\section*{Placed distribution after program-verify with a noisy verify}

\subsection*{Premises and conventions}

A cell is programmed by alternating verifies and pulses. It stops at the first verify it passes. Otherwise it receives a pulse and is verified again.

\begin{enumerate}
\item The true threshold is the threshold without the fluctuating telegraph displacement. Each pulse raises it by exactly $D>0$. It does not change after the stop.
\item At a verify, a cell of true threshold $v$ shows the threshold $v-n$. It passes if $v-n\ge V_v$, where $V_v$ is the verify level.
\item The noise $n$ is drawn afresh at each verify, independently of all earlier draws and of the starting threshold. Its distribution function $F(y)=P(n\le y)$ is continuous, and $\int_{-\infty}^{0}F(y)\,dy$ is finite.
\item The threshold at the first verify is uniform over one interval of width $D$, far below $V_v$. The limit of an infinitely low start is taken.
\end{enumerate}

Measure thresholds from the verify level: $x=v-V_v$. By premise 2 the pass probability at $x$ is $P(n\le x)=F(x)$, and the fail probability is $1-F(x)$.

\subsection*{Density of the stopped threshold}

Let the first verify occur at $x_0$, uniform on $[-MD,-(M-1)D)$ with density $1/D$. The positions reachable from $x_0$ are $x_0+kD$, $k=0,1,2,\dots$ Each $x\ge -MD$ therefore belongs to one starting point and one $k$, namely $k=M+\lfloor x/D\rfloor$.

To stop at $x$, the cell must fail at $x-kD,\dots,x-D$ and pass at $x$. The draws are independent, so the probabilities multiply. A shift by $kD$ leaves the density $1/D$ unchanged. Hence
\begin{equation}
p_M(x)=\frac1D\,F(x)\prod_{j=1}^{k}\bigl[1-F(x-jD)\bigr].
\end{equation}
For $M\to\infty$ at fixed $x$, $k\to\infty$. Define
\begin{equation}
Q(x)=\prod_{j=1}^{\infty}\bigl[1-F(x-jD)\bigr].
\label{eq:Q}
\end{equation}
The result is
\begin{equation}
\boxed{\,p(v)=\frac1D\,F(v-V_v)\prod_{j=1}^{\infty}\bigl[1-F(v-jD-V_v)\bigr]\,}
\label{eq:p}
\end{equation}
or $p=FQ/D$ in the variable $x$.

\subsection*{Limits of $Q$ and normalisation}

$F$ is non-decreasing, so $D\,F(x-jD)$ is at most the integral of $F$ over $[x-jD,\,x-(j-1)D]$. Summing over $j$, and using $1-\prod_j(1-f_j)\le\sum_j f_j$ for $0\le f_j\le1$,
\begin{equation}
0\le 1-Q(x)\le\sum_{j=1}^{\infty}F(x-jD)\le\frac1D\int_{-\infty}^{x}F(y)\,dy .
\end{equation}
The right side vanishes for $x\to-\infty$, so $Q\to1$ there. For $x\to\infty$, $Q(x)\le 1-F(x-D)\to0$. Each factor of $Q$ is non-increasing in $x$, hence so is $Q$.

Shifting $x$ by $D$ in \eqref{eq:Q} adds the factor $1-F(x)$:
\begin{equation}
Q(x+D)=[1-F(x)]\,Q(x)
\quad\Rightarrow\quad
p(x)=\frac{Q(x)-Q(x+D)}{D}.
\label{eq:diff}
\end{equation}
Let $X$ be the stopped threshold measured from $V_v$. Integrate \eqref{eq:diff} from $x$ to $L$. The overlapping parts cancel, and the remainder at the upper end, $\frac1D\int_L^{L+D}Q$, vanishes for $L\to\infty$:
\begin{equation}
P(X>x)=\frac1D\int_x^{x+D}Q(t)\,dt .
\label{eq:surv}
\end{equation}
For $x\to-\infty$ this tends to 1. The density \eqref{eq:p} is normalised, and no probability is lost in the limit $M\to\infty$.

\subsection*{Zero noise}

For $n=0$, $F$ is a unit step: $F(x)=1$ for $x\ge0$ and $0$ for $x<0$. The construction of $p_M$ holds for this $F$ too. The factor $F(x)$ requires $x\ge0$. The factor $j=1$ requires $x<D$, and the factors with $j>1$ then equal 1. Thus
\begin{equation}
p(v)=\frac1D\quad\text{for } V_v\le v<V_v+D,\qquad p(v)=0\ \text{otherwise},
\end{equation}
a box of width $D$.

\subsection*{Mean and variance}

Take independent draws $n_1,n_2,\dots$ from $F$ and set $Y=\min_{j\ge1}(n_j+jD)$. The minimum exists with probability 1: $\sum_jF(x-jD)$ is finite for each $x$, so by the Borel--Cantelli lemma finitely many $n_j+jD$ lie below any bound. Independence gives
\begin{equation}
P(Y>x)=\prod_{j=1}^{\infty}P(n_j>x-jD)=Q(x).
\end{equation}
Let $U$ be uniform on $[0,D]$ and independent of $Y$. Then $P(Y-U>x)=\frac1D\int_0^DQ(x+u)\,du$, which is \eqref{eq:surv}. So $X$ has the distribution of $Y-U$. If $Y$ has a finite second moment,
\begin{equation}
\langle X\rangle=\langle Y\rangle-\frac D2,\qquad
\operatorname{Var}X=\operatorname{Var}Y+\frac{D^2}{12}.
\label{eq:moments}
\end{equation}
The noise adds $\operatorname{Var}Y$ to the variance $D^2/12$ of the box. Since $Y\le n_1+D$, zero-mean noise gives $\langle Y\rangle\le D$ and $\langle X\rangle\le D/2$: the mean cannot move above the box centre.

\subsection*{Telegraph noise with two-sided exponential tails}

Model the telegraph displacement at a verify by the density $e^{-|n|/s}/(2s)$, $s>0$. Integration gives
\begin{equation}
F(x)=\begin{cases}\tfrac12e^{x/s},&x\le0,\\[2pt] 1-\tfrac12e^{-x/s},&x\ge0.\end{cases}
\end{equation}
Put $q=e^{-D/s}$, so $0<q<1$.

\paragraph{Lower side.} For $t\le D$ every argument $t-jD$ in \eqref{eq:Q} is at most zero. Hence
\begin{equation}
Q(t)=f\!\left(\tfrac12q\,e^{t/s}\right),\qquad f(z)=\prod_{i=0}^{\infty}(1-zq^i).
\end{equation}
The product converges for all $z$ and defines an entire function. Write $f(z)=\sum_n a_nz^n$ with $a_0=1$. From $f(z)=(1-z)f(qz)$, comparison of powers gives $a_n=q^na_n-q^{n-1}a_{n-1}$, so
\begin{equation}
a_n=-\frac{q^{n-1}}{1-q^n}\,a_{n-1}
=\frac{(-1)^nq^{n(n-1)/2}}{\prod_{m=1}^{n}(1-q^m)} .
\end{equation}
For $x\le0$ the interval $[x,x+D]$ lies in $t\le D$. The series converges uniformly there and may be integrated term by term, with
\begin{equation}
\left(\frac q2\right)^{n}\int_x^{x+D}e^{nt/s}\,dt=\frac{s}{n\,2^n}\,e^{nx/s}(1-q^n).
\end{equation}
The term $n=0$ gives 1 in $P(X>x)$. The complement is
\begin{equation}
P(X\le x)=\frac sD\sum_{n=1}^{\infty}
\frac{(-1)^{n-1}q^{n(n-1)/2}\,e^{nx/s}}{n\,2^n\prod_{m=1}^{n-1}(1-q^m)},\qquad x\le0 ,
\label{eq:low}
\end{equation}
where the empty product at $n=1$ equals 1. At the verify level itself,
\begin{equation}
P(X\le0)=\frac{s}{2D}\left[1-\frac{q}{4(1-q)}+\dots\right].
\end{equation}
For $x\to-\infty$ the term $n=1$ dominates: $P(X\le x)\to\frac{s}{2D}e^{x/s}$ in ratio. The lower tail keeps the exponential scale $s$ of the noise.

\paragraph{Upper side.} Write $x=mD+r$ with integer $m\ge0$ and $0\le r<D$. The factors $j=1,\dots,m$ have arguments $r+(m-j)D\ge0$, and each equals $\frac12e^{-r/s}q^{m-j}$. The factors $j=m+i$, $i\ge1$, have arguments $r-iD<0$. Therefore
\begin{equation}
Q(mD+r)=2^{-m}e^{-mr/s}q^{m(m-1)/2}\prod_{i=1}^{\infty}\left(1-\tfrac12e^{r/s}q^i\right).
\label{eq:up}
\end{equation}
With $mr+\frac{m(m-1)}2D=\frac{x^2-r^2}{2D}-\frac{mD}{2}$ the prefactor becomes
\begin{equation}
2^{-m}\exp\left[-\frac{x^2-r^2}{2Ds}+\frac{mD}{2s}\right].
\end{equation}
The infinite product is at most 1, $r^2\le D^2$ and $mD\le x$. Since $Q$ is non-increasing, \eqref{eq:surv} gives
\begin{equation}
P(X>x)\le Q(x)\le\exp\left[-\frac{x^2-Dx-D^2}{2Ds}\right],\qquad x\ge0 .
\end{equation}
The upper tail is bounded by a Gaussian although the noise is exponential. To climb higher, a cell must fail additional verifies, each at a larger distance above the level.

\subsection*{Numerical illustration}

A model charge-trap cell is programmed to the level $V_v=$ 2.0 V with steps $D=$ 200 mV. The telegraph noise has the assumed scale $s=$ 50 mV. Then $q=$ 0.0183.

The moments follow from $p$ by numerical integration:
\begin{itemize}
\item mean true threshold: 2.098 V, against the box centre 2.100 V;
\item standard deviation: 89.5 mV, against $D/\sqrt{12}=$ 57.7 mV without noise.
\end{itemize}

The fractions outside the box, at a distance greater than $d$ from its nearer edge, follow from \eqref{eq:surv}:

\begin{center}
\begin{tabular}{lll}
$d$ & below $V_v-d$ & above $V_v+D+d$\\
\hline
$0$ & 0.124 & 0.118\\
$D$ & 0.00229 & 5.62 × 10⁻⁴\\
$2D$ & 4.19 × 10⁻⁵ & 6.31 × 10⁻⁸
\end{tabular}
\end{center}

The first term of \eqref{eq:low} at $x=0$ gives $s/(2D)=$ 0.125, against 0.124 in the table. In each row the upper fraction is the smaller one. The fraction of cells left inside the box is 0.758.

Below the verify level the density falls along a nearly straight line on the logarithmic scale, whereas above the box its fall steepens with distance. The curve is $p(v)$ from \eqref{eq:p} for $V_v=$ 2.0 V, $D=$ 200 mV and $s=$ 50 mV; the vertical lines mark the edges of the noise-free box.

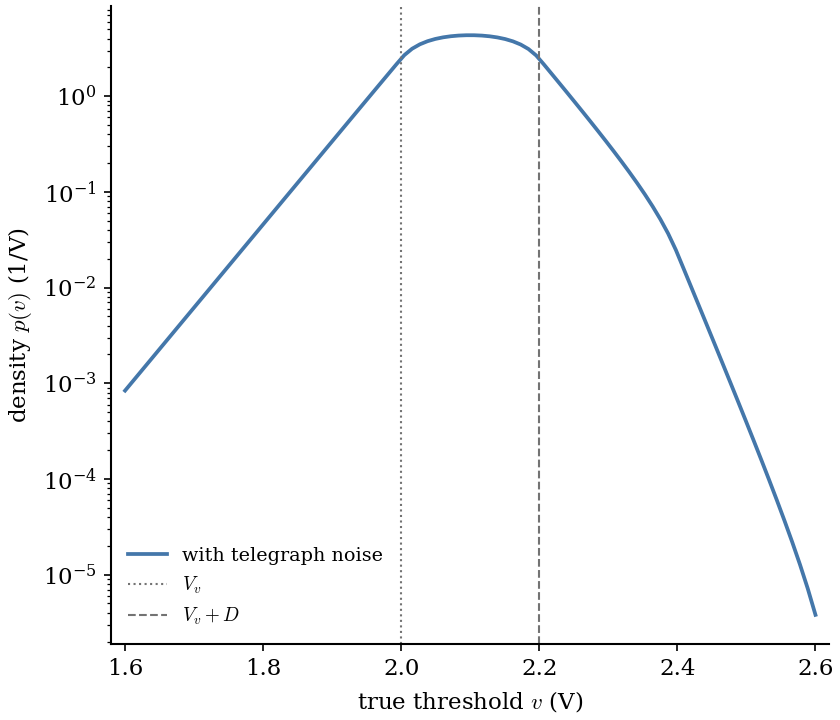

